The Kovacs hump in linear response

Conventions. A system has finitely many states a, with energies E_a that do not depend on temperature and are not all equal. It is coupled to a bath whose temperature T is changed in instantaneous jumps. E is the mean energy, E_eq(T) its equilibrium value and k_B Boltzmann's constant. The time s is counted from the first jump. A second jump takes place at s = t_w, and t = s − t_w is counted from that second jump. All temperatures lie near a final temperature T_f. Linear response means first order in the temperature differences, at fixed times and fixed ratios of these differences. Problems 1 to 5 are worked to this order.

Problem 1. The response to one jump

The probabilities p_a obey the master equation dp/ds = W(T)p. For a ≠ b, W_ab is the rate from b to a, and each column of W sums to zero. The rates are smooth functions of T, connect all states and satisfy detailed balance, W_ab π_b = W_ba π_a, where π_a(T) ∝ exp(−E_a/(k_B T)) is the normalised equilibrium distribution. The system is in equilibrium at T_A, and at s = 0 the bath jumps to T_B.

(a) Show that

E(s) − E_eq(T_B) = c (T_A − T_B) φ(s),   (1)

where c is the heat capacity and φ is the normalised equilibrium autocorrelation function of the energy, both at T_f.

(b) Show that

φ(s) = Σ_i w_i exp(−λ_i s),  with λ_i > 0, w_i > 0 and Σ_i w_i = 1.   (2)

Solution

(a) Put q = p − π(T), with T the current bath temperature. Detailed balance and the zero column sums give W(T)π(T) = 0, so between jumps dq/ds = W(T)q. Since q is of first order, W(T) may be replaced by W(T_f), written W from here on. Likewise π without an argument means π(T_f).

At a jump p is continuous, so q changes by

π(T_A) − π(T_B) = (T_A − T_B) π′.

Differentiating the Boltzmann distribution gives

π′_a = π_a ε_a/(k_B T_f²),  with ε_a = E_a − E_eq(T_f).

Before the jump q = 0, and after it q(s) = (T_A − T_B) exp(Ws) π′. The components of q sum to zero, so E − E_eq(T) = Σ_a ε_a q_a. Hence

E(s) − E_eq(T_B) = (T_A − T_B) C(s)/(k_B T_f²),

C(s) = Σ_ab ε_a [exp(Ws)]_ab π_b ε_b.

The product [exp(Ws)]_ab π_b is the equilibrium probability of finding state b at time 0 and state a at time s. Thus C(s) is the energy autocorrelation function, and the relation just found is the fluctuation-dissipation relation for a temperature step. The heat capacity is

c = dE_eq/dT = Σ_a ε_a π′_a = C(0)/(k_B T_f²) > 0.

With φ(s) = C(s)/C(0), equation (1) follows.

(b) Define S_ab = W_ab √(π_b/π_a). Detailed balance makes S symmetric, so it has real eigenvalues −λ_i and orthonormal eigenvectors e_i. For a vector with components v_a = √(π_a) f_a, detailed balance and the zero column sums give

v·Sv = Σ_ab f_a W_ab π_b f_b = −Σ_(a<b) W_ab π_b (f_a − f_b)² ≤ 0.

Because the rates connect all states, this form vanishes if and only if f is constant. There is therefore one zero eigenvalue, with eigenvector √(π_a), and all other λ_i are positive.

With u_a = √(π_a) ε_a, the correlation function becomes

C(s) = u·exp(Ss)u = Σ_i (u·e_i)² exp(−λ_i s).

The zero mode drops out because Σ_a π_a ε_a = 0. The weights w_i = (u·e_i)²/(u·u) are non-negative and sum to 1. Dropping the terms of zero weight and merging those of equal rate gives (2). From here on the N remaining modes are ordered as λ₁ < λ₂ < … < λ_N.

Problem 2. Two jumps and the crossing condition

The system is in equilibrium at T₀. At s = 0 the bath jumps to T₁, and at s = t_w it jumps to T_f, which lies strictly between T₀ and T₁. The waiting time t_w is chosen so that E equals E_eq(T_f) at the second jump. Find the condition on t_w, and find Δ(t) = E − E_eq(T_f) for t ≥ 0.

Solution

To first order E_eq(T₁) − E_eq(T_f) = −c (T_f − T₁). During the wait, (1) therefore gives

E(s) − E_eq(T_f) = c [(T₀ − T₁) φ(s) − (T_f − T₁)].

This vanishes at s = t_w when

φ(t_w) = r,  where r = (T_f − T₁)/(T₀ − T₁).   (3)

The order of the temperatures makes 0 < r < 1. By (2), φ falls strictly from 1 towards 0, so (3) has one and only one solution.

The second jump adds (T₁ − T_f) π′ to q. The equation for q is linear, so the two contributions evolve independently:

q = (T₀ − T₁) exp(W(t + t_w)) π′ + (T₁ − T_f) exp(Wt) π′.

Multiplying by ε_a and summing over the states gives

Δ(t) = c [(T₀ − T₁) φ(t + t_w) − (T_f − T₁) φ(t)].

By (3), T₀ − T₁ = (T_f − T₁)/φ(t_w). The result is

Δ(t) = c (T_f − T₁) K(t),  K(t) = φ(t + t_w)/φ(t_w) − φ(t).   (4)

The function K vanishes at t = 0 and tends to zero as t → ∞. At the second jump the energy has the value that it will have in the final equilibrium, and K describes its excursion in between.

Problem 3. The sign of the excursion

(a) Show that K vanishes identically for one exponential.

(b) Show that K(t) > 0 for all t > 0 when (2) contains at least two modes.

(c) Use the trial function φ(s) = 2 exp(−λs) − exp(−2λs), with λ > 0, to decide whether monotonic decay of φ is enough to make K positive.

Solution

(a) For φ(s) = exp(−λs) one has φ(t + t_w) = φ(t) φ(t_w), so K = 0. The energy stays at E_eq(T_f) from the second jump onwards.

(b) Write y_i = exp(−λ_i t_w) and z_i = exp(−λ_i t). Then

r K(t) = φ(t + t_w) − φ(t_w) φ(t) = Σ_i w_i y_i z_i − (Σ_i w_i y_i)(Σ_j w_j z_j).

Multiply the first sum by Σ_j w_j = 1. The right side becomes Σ_ij w_i w_j y_i (z_i − z_j). The terms with i = j vanish, and combining the term (i, j) with the term (j, i) gives

r K(t) = Σ_(i<j) w_i w_j (y_i − y_j)(z_i − z_j).   (5)

For i < j we have λ_i < λ_j, so y_i > y_j, and z_i > z_j for t > 0. Every term is positive, and so is K.

The excursion Δ therefore has the sign of c (T_f − T₁). Cooling followed by partial reheating, T₀ > T_f > T₁, makes the energy rise above its equilibrium value: this is the Kovacs hump. The opposite order, T₀ < T_f < T₁, gives a dip.

(c) The trial function starts at 1, tends to 0 and has the derivative −2λ exp(−λs)[1 − exp(−λs)], which is negative for s > 0. Its weights are w₁ = 2 and w₂ = −1. The derivation of (5) used their sum and not their signs, so (5) still holds, now with w₁w₂ = −2. Hence K(t) < 0 for t > 0, and monotonic decay is not enough.

For an observable other than the energy, one of the two factors u in C(s) is replaced by a different vector. The weights are then products of two projections instead of squares, and their positivity has to be stated as a premise.

Problem 4. The shape of the hump

Let N ≥ 2, with positive weights. Show that K starts with a positive slope, has a single maximum and stays below 1 − r.

Solution

Insert (2) into (4):

K(t) = Σ_i B_i exp(−λ_i t),  B_i = w_i (y_i/r − 1),  Σ_i B_i = 0.   (6)

Define a dividing rate λ* by r = exp(−λ* t_w). Then

B_i = w_i [exp(−(λ_i − λ*) t_w) − 1].

The amplitude B_i is positive for modes slower than λ* and negative for modes faster than λ*. At the second jump the slow modes still lie on the T₀ side of the final equilibrium, the fast modes have passed to the T₁ side, and their contributions to Δ cancel.

It follows that B_i (λ_i − λ*) < 0 for every mode with λ_i ≠ λ*. Such a mode exists because N ≥ 2. Using Σ_i B_i = 0, the initial slope is

K′(0) = −Σ_i B_i λ_i = −Σ_i B_i (λ_i − λ*) > 0.

Since K is positive for t > 0 and vanishes at t = 0 and as t → ∞, it has a maximum at some time t_m > 0. To count the stationary points, consider G(t) = exp(λ* t) K′(t), which has the same zeros as K′. Its derivative is

G′(t) = Σ_i B_i λ_i (λ_i − λ*) exp(−(λ_i − λ*) t) < 0.

A strictly decreasing function has at most one zero. Thus K rises up to t_m and falls from there on.

For the bound, use φ(t) > φ(t + t_w) in (4), and then φ(t + t_w) ≤ r:

K(t) < φ(t + t_w)(1/r − 1) ≤ 1 − r.   (7)

Problem 5. Two modes in closed form

Take N = 2, with relaxation times τ₁ = 1/λ₁ and τ₂ = 1/λ₂ and ratio ρ = τ₁/τ₂ > 1.

(a) Find K(t), the time of the maximum and its height.

(b) For given T₀ and T₁, which T_f gives the largest excursion?

Solution

(a) Define g(t) = exp(−t/τ₁) − exp(−t/τ₂). The sum (5) has a single term, so

K(t) = B g(t),  B = w₁w₂ g(t_w)/r.   (8)

Comparison with (6) shows that B₁ = B and B₂ = −B. The condition g′(t_m) = 0 reads

exp(−t_m/τ₁)/τ₁ = exp(−t_m/τ₂)/τ₂,

and taking logarithms gives

t_m = τ₁ ln ρ/(ρ − 1).   (9)

This time depends neither on the weights nor on t_w. At t_m the slow exponential equals ρ^(−1/(ρ − 1)), and the fast one is smaller by the factor 1/ρ. The height is therefore

K_m = B (1 − 1/ρ) ρ^(−1/(ρ − 1)).   (10)

(b) Insert (8) into (4) and use (T_f − T₁)/r = T₀ − T₁:

Δ(t) = c (T₀ − T₁) w₁w₂ g(t_w) g(t).

A change of T_f within the interval from T₁ to T₀ alters c, the weights and the times at first order, and hence Δ at second order. In linear response T_f therefore acts through t_w alone. The factor g(t_w) is largest at t_w = t_m, which by (3) requires

T_f = T₁ + (T₀ − T₁) φ(t_m).

Problem 6. A refractive-index crossover experiment

A crossover experiment on B₂O₃ glass is represented by a model oxide glass film with two structural coordinates. Its parameters are assumed, and the results belong to the model, not to real B₂O₃.

The refractive index n is read at one fixed temperature, after a quench that is taken to leave the structure unchanged. Let n_f be the reading for a film equilibrated at T_f. The structural coordinates X₁ and X₂ are scaled so that their means x₁ and x₂ give n = n_f + x₁ + x₂. They obey the Langevin equations

dX_i/ds = −[X_i − w_i γ (T − T_f)]/τ_i + η_i(s),   (11)

where the noises η_i have zero mean, the weights are positive and w₁ + w₂ = 1. The equilibrium index is then n_f + γ (T − T_f).

The assumed parameters are γ = −4.0 × 10⁻⁵ K⁻¹, τ₁ = 1000 s, τ₂ = 100 s and w₁ = 0.5. The film is equilibrated at T₀ = 556 K and held at T₁ = 546 K until n reaches n_f. It is then brought to T_f = 550 K.

(a) Show that (4) applies to n − n_f, with γ in place of c.

(b) Find the waiting time and the values of x₁ and x₂ at the second jump.

(c) Find the course of the index, and the time and size of its extremum.

(d) Can the film be described by an equation dn/dt = F(n, T)?

Solution

(a) Average (11) and put q_i = x_i − w_i γ (T − T_f). Between jumps q_i decays as exp(−s/τ_i). At a jump from T_A to T_B, x_i is continuous, so q_i changes by w_i γ (T_A − T_B). The departure of the index from its current equilibrium value is q₁ + q₂. A single jump thus gives (1), with γ for c and

φ(s) = w₁ exp(−s/τ₁) + w₂ exp(−s/τ₂).

The contributions of successive jumps add, as in Problem 2. With t_w fixed by (3),

n − n_f = γ (T_f − T₁) K(t) = γ (T_f − T₁) B g(t).   (12)

(b) The temperatures give r = 0.400. The numerical solution of

w₁ exp(−t_w/τ₁) + w₂ exp(−t_w/τ₂) = r

is t_w = 293 s. At that time y₁ = 0.746 and y₂ = 0.0536, so (8) gives B = 0.433. The two contributions to the index are

x₁ = γ (T_f − T₁) B = −6.93 × 10⁻⁵,

x₂ = −γ (T_f − T₁) B = 6.93 × 10⁻⁵.

The slow coordinate has not yet risen to its final value of zero, while the fast coordinate has overshot it.

(c) After the second jump x₂ decays faster than x₁, so their sum becomes negative. Since γ < 0 and T_f > T₁, the hump of K appears as a dip of the index. Equations (8) and (12) give:

t = 50 s:  K = 0.149,  n − n_f = −2.39 × 10⁻⁵
t = 100 s:  K = 0.232,  n − n_f = −3.72 × 10⁻⁵
t = 500 s:  K = 0.260,  n − n_f = −4.15 × 10⁻⁵
t = 1000 s:  K = 0.159,  n − n_f = −2.55 × 10⁻⁵
t = 3000 s:  K = 0.0216,  n − n_f = −3.45 × 10⁻⁶

With ρ = 10, equation (9) puts the minimum of the index at t_m = 256 s. Equation (10) gives K_m = 0.302, below the bound 1 − r = 0.600 of (7). At the minimum

n − n_f = γ (T_f − T₁) K_m = −4.83 × 10⁻⁵.

The departure n − n_f of the index is plotted against t together with its contributions x₁ and x₂, for τ₁ = 1000 s, τ₂ = 100 s, w₁ = 0.5 and the waiting time t_w = 293 s. The two contributions cancel at t = 0 and each relaxes monotonically to zero, but x₂ does so faster and leaves the negative x₁ uncompensated. The index therefore passes through its minimum at t_m = 256 s and then returns to n_f along the slow exponential.

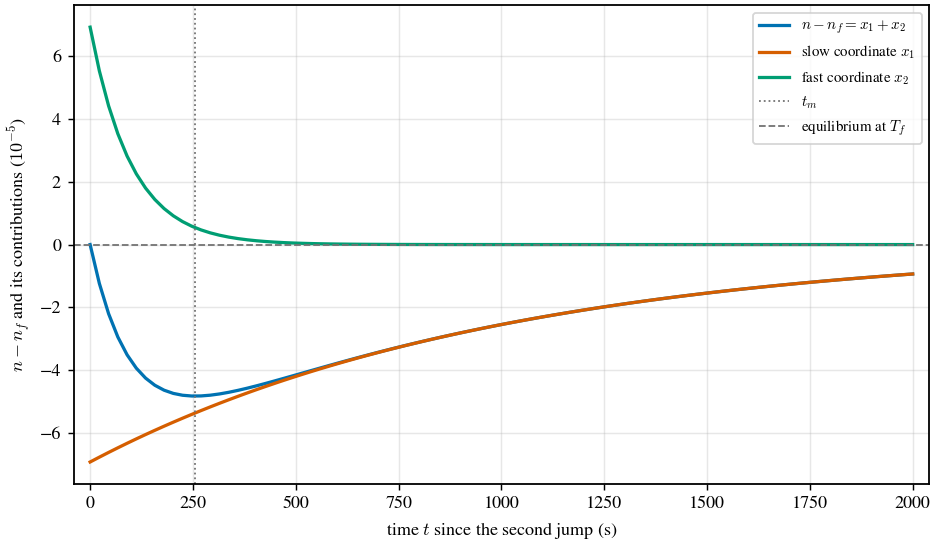

(d) No. Just after the second jump the film has n = n_f and T = T_f, and by (12) its index changes at the rate

dn/dt = γ (T_f − T₁) B (1/τ₂ − 1/τ₁) = −6.23 × 10⁻⁷ s⁻¹.

A film equilibrated at T_f has the same n and T, but dn/dt = 0. No function F(n, T) can take both values.

Problem 7. Finite jumps with temperature-dependent rates

In the model film, let both rates 1/τ_i in (11) be multiplied by the common factor

h(T) = exp[−(E_A/k_B)(1/T − 1/T_f)],

with an assumed activation energy E_A = 3 eV. The equilibrium index remains linear in T.

(a) Without expanding in the jumps, find the waiting time and the dip.

(b) Repeat for the mirrored sequence, in which T₀ and T₁ are replaced by 2T_f − T₀ and 2T_f − T₁.

Solution

(a) During the wait the temperature is constant, and q_i decays as exp(−h(T₁) s/τ_i). The crossing condition for the new waiting time t_w′ is φ(h(T₁) t_w′) = r. Since (3) has a unique solution,

t_w′ = t_w/h(T₁).

Here h(T₁) = 0.629, so the wait lengthens to t_w′ = 465 s.

At that moment the decay factors are exp(−h(T₁) t_w′/τ_i) = y_i, as before. Hence x₁ and x₂ have the values found in Problem 6. After the second jump h(T_f) = 1, so the dip is the same function of t as in (12), with the same time and depth. For this model, with a linear equilibrium index and a common factor in the rates, (4) holds for finite jumps if t_w is read as the scaled waiting time h(T₁) t_w′.

(b) The film starts at 544 K and waits at 554 K. Both temperature differences in (3) change sign, so r and B are unchanged. The rate factor during the wait is now 1.58, and the waiting time shortens to 185 s. The prefactor in (12) changes sign, so the index passes through a maximum, n − n_f = 4.83 × 10⁻⁵, at the same time t_m = 256 s.

Problem 8. Reading the fast relaxation time from the dip

A second film obeys the two-mode model with unknown parameters. Made-up readings from a crossover experiment place the minimum of its index at t_m = 400 s. At late times n − n_f decays exponentially with a time constant of 1200 s. Show that these two readings determine both relaxation times at T_f, and find them.

Solution

At the second jump x₁ + x₂ = 0. From then on each coordinate decays with its own time constant, so n − n_f is proportional to g(t), whatever the weights and the rates during the wait. Write

g(t) = exp(−t/τ₁) [1 − exp(−(ρ − 1) t/τ₁)].

The bracket tends to 1, so the late time constant is τ₁ = 1200 s. Equation (9) can be written as

t_m/τ₁ = ln ρ/(ρ − 1) = ∫₀¹ dθ/[1 + θ(ρ − 1)].

For θ > 0 the integrand decreases with ρ, so the ratio falls strictly from 1 to 0 as ρ runs from 1 to infinity. Any pair of readings with 0 < t_m < τ₁ therefore fixes a unique ρ.

Here t_m/τ₁ = 0.333, and the numerical solution is ρ = 6.71. The fast relaxation time of the second film is τ₂ = τ₁/ρ = 179 s.